# Anomalous-limit conductivity and Fermi-surface curvature

## Result and conventions

A metal carries a transverse field $E_x\,e^{i(qz-\omega t)}$ with $q>0$. Units are SI, the electron charge is $-e$, and each $\mathbf k$ holds two spin states. The velocity is $\mathbf v=\nabla_{\mathbf k}\varepsilon/\hbar$, the unit normal of the Fermi surface is $\mathbf n=\mathbf v/|\mathbf v|$, and the mean free path is $l=|\mathbf v|\tau$. The band obeys $\varepsilon(-\mathbf k)=\varepsilon(\mathbf k)$.

The *belt* is the set of Fermi-surface points with $v_z=0$. On it $\mathbf n=(\cos\varphi,\sin\varphi,0)$, which defines the angle $\varphi$. Let $K$ be the Gaussian curvature, nonzero on the belt. For $ql\gg1$ and $\omega\ll q|\mathbf v|$,

$$\sigma_{xx}(q)=\frac{C}{q},\qquad C=\frac{e^2}{4\pi^2\hbar}\oint\frac{\cos^2\varphi}{|K(\varphi)|}\,d\varphi .$$

If several belt points share one $\varphi$, their contributions add. Neither $|\mathbf v|$ nor $\tau$ appears in $C$. Two derivations follow, then the surface impedance, and then the flat facets, where $K=0$.

## Route 1: kinetic equation and the map of normals

**Step 1: solve for the distribution.** Write $f=f_0+g$ with $g$ linear in the field. The relaxation-time Boltzmann equation is

$$\left(\frac1\tau-i\omega+iqv_z\right)g=eE_xv_x\frac{\partial f_0}{\partial\varepsilon}.$$

The magnetic force drops out at this order, because $(\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf k}f_0$ is proportional to $(\mathbf v\times\mathbf B)\cdot\mathbf v=0$.

**Step 2: form the current.** The current density is $J_x=-e\int\frac{2\,d^3k}{(2\pi)^3}v_xg$. For a degenerate metal, $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\mu)$. With $d^3k=dS\,d\varepsilon/(\hbar|\mathbf v|)$ the volume integral becomes an integral over the Fermi surface:

$$\sigma_{xx}=\frac{e^2}{4\pi^3\hbar}\int dS\;n_x^2\,\frac{1}{1/l+i\,(qn_z-\omega/|\mathbf v|)} .$$

**Step 3: take the limit.** The real part of the last factor is

$$\frac{1/l}{(1/l)^2+(qn_z-\omega/|\mathbf v|)^2}.$$

As a function of $n_z$ this is a Lorentzian of area $\pi/q$, half-width $1/(ql)$ and centre $\omega/(q|\mathbf v|)$. When width and centre both tend to zero, it acts as $(\pi/q)\,\delta(n_z)$. Away from the belt it is of order $1/(lq^2)$, which is smaller than $1/q$ by a factor of order $1/(ql)$.

The imaginary part becomes odd in $n_z$ when $\omega/(q|\mathbf v|)\to0$. The points $\mathbf k$ and $-\mathbf k$ have opposite $n_z$ and equal $n_x^2$, so with $\tau(-\mathbf k)=\tau(\mathbf k)$ their imaginary parts cancel. Hence

$$\sigma_{xx}=\frac{e^2}{4\pi^2\hbar q}\int dS\;n_x^2\,\delta(n_z).$$

The speed has cancelled because $\mathbf v$ enters through its direction, and $\tau$ has cancelled because the area of the Lorentzian does not contain it.

**Step 4: change to the sphere of normals.** The Gauss map sends each surface point to its normal $\mathbf n$ on the unit sphere. Gaussian curvature is the ratio of areas under this map, so $dS=d\Omega/|K|$. On the sphere $d\Omega=dn_z\,d\varphi$. The delta function removes $n_z$ and leaves $n_x^2=\cos^2\varphi$:

$$\int dS\;n_x^2\,\delta(n_z)=\oint\frac{\cos^2\varphi}{|K|}\,d\varphi .$$

This is the stated result.

## Route 2: absorbed power and slices of the Fermi surface

This route has no collision term. It computes how much energy the electrons take from the wave.

**Step 1: set up the transitions.** Let $E_x=E_0\cos(qz-\omega t)$. In the gauge without scalar potential, $A_x=(E_0/\omega)\sin(qz-\omega t)$. To first order the perturbation is $\tfrac e2(v_xA_x+A_xv_x)$. For $q$ small compared with the scale on which $\mathbf v$ varies in $\mathbf k$, its matrix element from $\mathbf k$ to $\mathbf k+q\hat{\mathbf z}$ has magnitude $ev_xE_0/(2\omega)$.

**Step 2: apply the golden rule.** Absorption minus emission carries the factor $f_{\mathbf k}(1-f_{\mathbf k+\mathbf q})-f_{\mathbf k+\mathbf q}(1-f_{\mathbf k})=f_{\mathbf k}-f_{\mathbf k+\mathbf q}$. The absorbed power per volume is

$$P=\hbar\omega\int\frac{2\,d^3k}{(2\pi)^3}\,\frac{2\pi}{\hbar}\left(\frac{ev_xE_0}{2\omega}\right)^2(f_{\mathbf k}-f_{\mathbf k+\mathbf q})\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\hbar\omega).$$

Energy conservation fixes the energy difference at $\hbar\omega$. For small $\hbar\omega$ in a degenerate metal, $f_{\mathbf k}-f_{\mathbf k+\mathbf q}=\hbar\omega\,\delta(\varepsilon-\mu)$. For small $q$ the last delta function is $\delta(qv_z-\omega)/\hbar$. Setting $P=\tfrac12\,\mathrm{Re}\,\sigma_{xx}E_0^2$ gives

$$\mathrm{Re}\,\sigma_{xx}=\frac{e^2}{4\pi^2}\int d^3k\;v_x^2\,\delta(\varepsilon-\mu)\,\delta(qv_z-\omega).$$

The factors of $\omega$ in front have cancelled, so the limit $\omega\to0$ is finite.

**Step 3: integrate slice by slice.** Describe the Fermi surface by sheets $k_x=X(k_y,k_z)$, and let subscripts on $X$ denote derivatives. Integrating over $k_x$ turns $\delta(\varepsilon-\mu)$ into $1/(\hbar|v_x|)$. Differentiating $\varepsilon(X,k_y,k_z)=\mu$ with respect to $k_z$ gives $v_z=-v_xX_z$. For $\omega\to0$ the remaining delta function is therefore $\delta(X_z)/(q|v_x|)$, and the speed cancels:

$$\mathrm{Re}\,\sigma_{xx}=\frac{e^2}{4\pi^2\hbar q}\int dk_y\,dk_z\;\delta(X_z)=\frac{e^2}{4\pi^2\hbar q}\int dk_y\sum\frac{1}{|X_{zz}|}.$$

The sum runs over all sheets and all points with $X_z=0$. At such a point $1/|X_{zz}|$ is the radius of curvature of the slice $k_y=\text{const}$. Call this the *slice form*.

**Step 4: convert to Gaussian curvature.** On the belt $X_z=0$, so $\tan\varphi=-X_y$ and

$$K=\frac{X_{yy}X_{zz}-X_{yz}^2}{(1+X_y^2)^2}=\cos^4\!\varphi\,\left(X_{yy}X_{zz}-X_{yz}^2\right).$$

Moving along the belt keeps $X_z=0$, so $dk_z=-(X_{yz}/X_{zz})\,dk_y$. Differentiating $\tan\varphi=-X_y$ then gives

$$d\varphi=-\cos^2\!\varphi\;\frac{X_{yy}X_{zz}-X_{yz}^2}{X_{zz}}\,dk_y=-\frac{K}{\cos^2\!\varphi\,X_{zz}}\,dk_y .$$

Hence $|dk_y|/|X_{zz}|=\cos^2\!\varphi\,|d\varphi|/|K|$, and the slice form becomes the stated result.

**Step 5: the reactive part.** Because $\varepsilon(-\mathbf k)=\varepsilon(\mathbf k)$, $\mathrm{Re}\,\sigma_{xx}$ is even in $\omega$. By the Kramers–Kronig relations $\mathrm{Im}\,\sigma_{xx}$ is then odd in $\omega$. If it is continuous at $\omega=0$, it vanishes there, and $\sigma_{xx}$ is real in the limit.

**Check on an ellipsoid.** Take semi-axes $a,b,c$ along $x,y,z$. On the belt $K=(a^2\cos^2\varphi+b^2\sin^2\varphi)^2/(abc)^2$, and the angular integral gives $\pi bc^2/a$. In the slice form, each of the two sheets has $1/|X_{zz}|=(c^2/a)\sqrt{1-k_y^2/b^2}$, and the integral over $k_y$ gives $\pi bc^2/a$ again. A sphere of radius $k_F$ has $C=e^2k_F^2/(4\pi\hbar)$.

## From conductivity to surface impedance

The metal fills $z>0$ and reflects electrons specularly. The Fermi surface has the mirror symmetries $x\to-x$ and $z\to-z$, so $E_x$ drives no current along $y$ or $z$. The displacement current is dropped.

Specular reflection lets us extend the field evenly to $z<0$. The extension has a kink at the surface:

$$E''=-i\omega\mu_0J+2E'(0^+)\,\delta(z).$$

A Fourier transform gives $E_q=-2E'(0^+)/[q^2-i\omega\mu_0\sigma(q)]$. Since $H_y=E'/(i\omega\mu_0)$, the impedance $Z=E_x(0)/H_y(0)$ is

$$Z=-\frac{2i\omega\mu_0}{\pi}\int_0^\infty\frac{dq}{q^2-i\omega\mu_0\sigma(q)} .$$

Insert $\sigma=C/q$ and scale $q$ by $q_s=(\omega\mu_0C)^{1/3}$. The integral is then $q_s^{-1}\int_0^\infty x\,dx/(x^3-i)=q_s^{-1}\,\frac{2\pi}{3\sqrt3}\,e^{i\pi/6}$, so

$$Z=\frac{4}{3\sqrt3}\left(\frac{\omega^2\mu_0^2}{C}\right)^{1/3}e^{-i\pi/3},\qquad R_s=\mathrm{Re}\,Z=\frac{2}{3\sqrt3}\left(\frac{\omega^2\mu_0^2}{C}\right)^{1/3}.$$

At a known frequency, the surface resistance $R_s$ gives $C$, a property of Fermi-surface geometry. This holds when $\sigma=C/q$ over the wavenumbers around $q_s$ that carry the integral.

## Flat facets of a hexagonal prism, where K vanishes

The following model is a prism whose side faces become flat in a limit. Its parameters are assumed, and its results belong to the model.

**Geometry.** The Fermi surface is a prism along $k_y$ of height $G=2\pi/d$, with layer spacing $d$. Its cross-section is a rounded hexagon. Let $\theta$ be the angle of the normal, $\mathbf n=(\cos\theta,0,\sin\theta)$, and let the radius of curvature of the cross-section be

$$\rho(\theta)=\rho_0\,\frac{1-r^2}{1+r^2-2r\cos6\theta}=\rho_0\Big(1+2\sum_{n\ge1}r^n\cos6n\theta\Big),\qquad 0\le r<1 .$$

At $r=0$ the cross-section is a circle. As $r\to1$ it becomes a hexagon of the same perimeter $2\pi\rho_0$, with two facets normal to $x$.

**K = 0 alone does no harm.** The sides of the prism have $K=0$ for every $r$, because they are straight along $k_y$. The belt consists of the lines $\theta=0$ and $\theta=\pi$, so $\varphi$ cannot label its points. The slice form still applies, with $1/|X_{zz}|=\rho(0)$ on two sheets:

$$C=A\,\frac{1+r}{1-r},\qquad A=\frac{e^2G\rho_0}{2\pi^2\hbar}.$$

This is finite for $r<1$ and diverges as the facets become flat.

**Conductivity at any $ql$.** To see what replaces the divergence, return to the surface integral of Route 1. Take $l$ equal everywhere on the surface and drop $\omega\tau$. With $dS=\rho\,d\theta\,dk_y$ and $s=ql$, it reads $\sigma(q)=Al\,h(s)$, where

$$h(s)=\frac1{2\pi}\int_0^{2\pi}\frac{\rho(\theta)}{\rho_0}\,\frac{\cos^2\theta}{1+s^2\sin^2\theta}\,d\theta .$$

Put $g=\sqrt{1+s^2}$ and $u=(g-1)/(g+1)$. Two identities do the integral:

$$\frac{\cos^2\theta}{1+s^2\sin^2\theta}=\frac1{s^2}\left(\frac{g^2}{1+s^2\sin^2\theta}-1\right),\qquad \frac1{1+s^2\sin^2\theta}=\frac1g\Big(1+2\sum_{m\ge1}u^m\cos2m\theta\Big).$$

The terms with $m=3n$ survive against $\rho(\theta)$, and the geometric series sums to

$$h(s)=\frac1{s^2}\left(g\,\frac{1+ru^3}{1-ru^3}-1\right).$$

**Rounded facets.** For large $s$, $u^3\approx1-6/s$, so the denominator $1-ru^3$ is approximately $(1-r)+6r/s$. The geometric result $\sigma=C/q$ follows when

$$ql\gg1\quad\text{and}\quad ql\gg\frac{6r}{1-r}.$$

The flatter the facet, the larger the $ql$ that is needed.

**Flat facets.** At $r=1$ the formula reduces to $h=(2+s^2)/(4+3s^2)$. For $s\to\infty$, $\sigma\to Al/3$. This plateau does not depend on $q$, and it is proportional to $l$. Every electron on the two facets normal to $x$ has $v_z=0$, so each one contributes its full mean free path. With a $q$-independent conductivity the impedance integral gives $R_s=\sqrt{\omega\mu_0/(2\sigma)}$, which falls as $l^{-1/2}$. The impedance now depends on $|\mathbf v|\tau$ as well as on geometry.

The curve for flat facets, $r=1$, levels off at large $ql$, while the full curves for rounded facets bend down and join the straight lines of the geometric result $C/q$. Plotted is $\sigma/(Al)$ against $ql$, with $\omega\tau$ dropped and the rounding fixed at the assumed values $r=$ 0.5 and $r=$ 0.9. The flatter of these two facets joins its line at the larger $ql$.

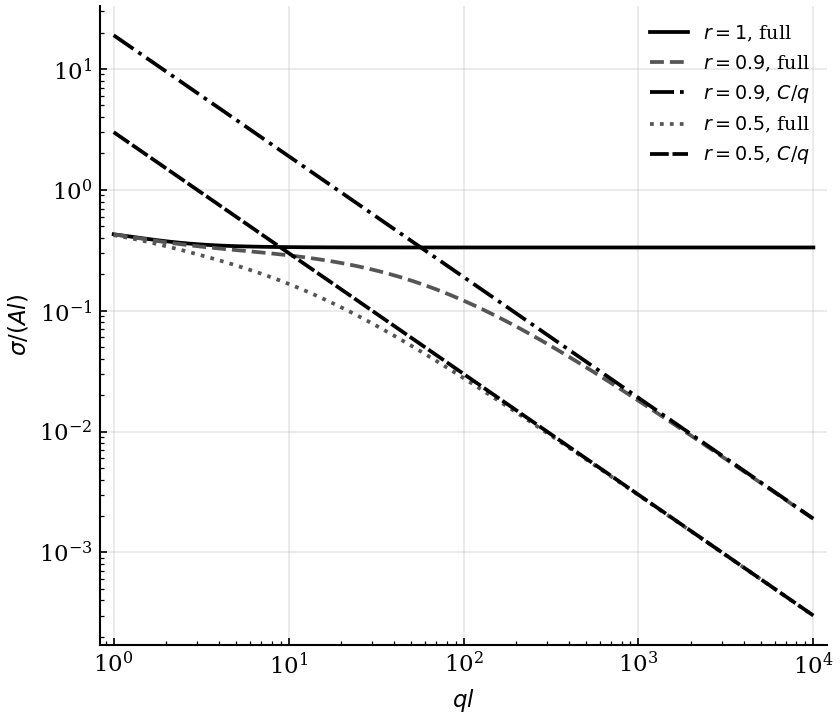

**Numbers for the model.** Assume $\rho_0=$ 10 nm$^{-1}$, $d=$ 0.6 nm, $l=$ 100 µm, a speed of 1000 km/s and a frequency of 20 MHz. For the doubled path $2l$, $\omega\tau$ is 0.025. The table inserts the full $\sigma(q)$ into the impedance integral.

| $r$ | $q_sl$ | $6r/(1-r)$ | $R_s$ at $l$ (Ω) | $R_s$ at $2l$ (Ω) | ratio |
|---|---|---|---|---|---|
| 0.5 | 84.9 | 6.0 | 7.93 × 10⁻⁵ | 7.55 × 10⁻⁵ | 0.953 |
| 0.9 | 157 | 54 | 5.35 × 10⁻⁵ | 4.64 × 10⁻⁵ | 0.868 |
| 1 | – | – | 4.27 × 10⁻⁵ | 3.03 × 10⁻⁵ | 0.708 |

For $r=$ 0.5 the geometric formula gives 7.16 × 10⁻⁵ Ω. Doubling $l$ brings $R_s$ closer to this value. For flat facets the ratio is close to $1/\sqrt2$, the signature of $R_s\propto l^{-1/2}$.

## What each route assumes

**Both routes**

- The response is linear, the metal is degenerate, and $\varepsilon(-\mathbf k)=\varepsilon(\mathbf k)$.
- The wave is slow compared with the electrons: $\omega\ll q|\mathbf v|$ near the belt.
- The form with $K$ holds if $K\neq0$ on the belt; the slice form holds if $1/|X_{zz}|$ is finite there.

**Route 1**

- Collisions are described by a relaxation time $\tau(\mathbf k)$, with $\tau(-\mathbf k)=\tau(\mathbf k)$.
- $ql\gg1$, and $l$, $|\mathbf v|$ and $K$ vary little across the strip $|n_z|\lesssim1/(ql)$. On flat facets normal to $x$, $1/|X_{zz}|$ is infinite, and the limit $C/q$ fails.
- In return, the surface integral before the limit holds at any $ql$, which is why it could treat the facets.

**Route 2**

- Collisions are absent from the start, which presupposes $ql\gg1$. The route cannot give the plateau $Al/3$, because $l$ never enters.
- Electrons stay in one band, and $q$ is small compared with the scale on which $\mathbf v$ varies in $\mathbf k$.
- The golden rule yields the dissipative part. The reactive part needs the Kramers–Kronig relations and continuity at $\omega=0$.
- The sheets $X(k_y,k_z)$ need $v_x\neq0$. Belt points with $v_x=0$ have $\cos\varphi=0$, and for $K\neq0$ the integrand vanishes there.

**The impedance formula** adds specular reflection, the two mirror symmetries and the neglect of displacement current.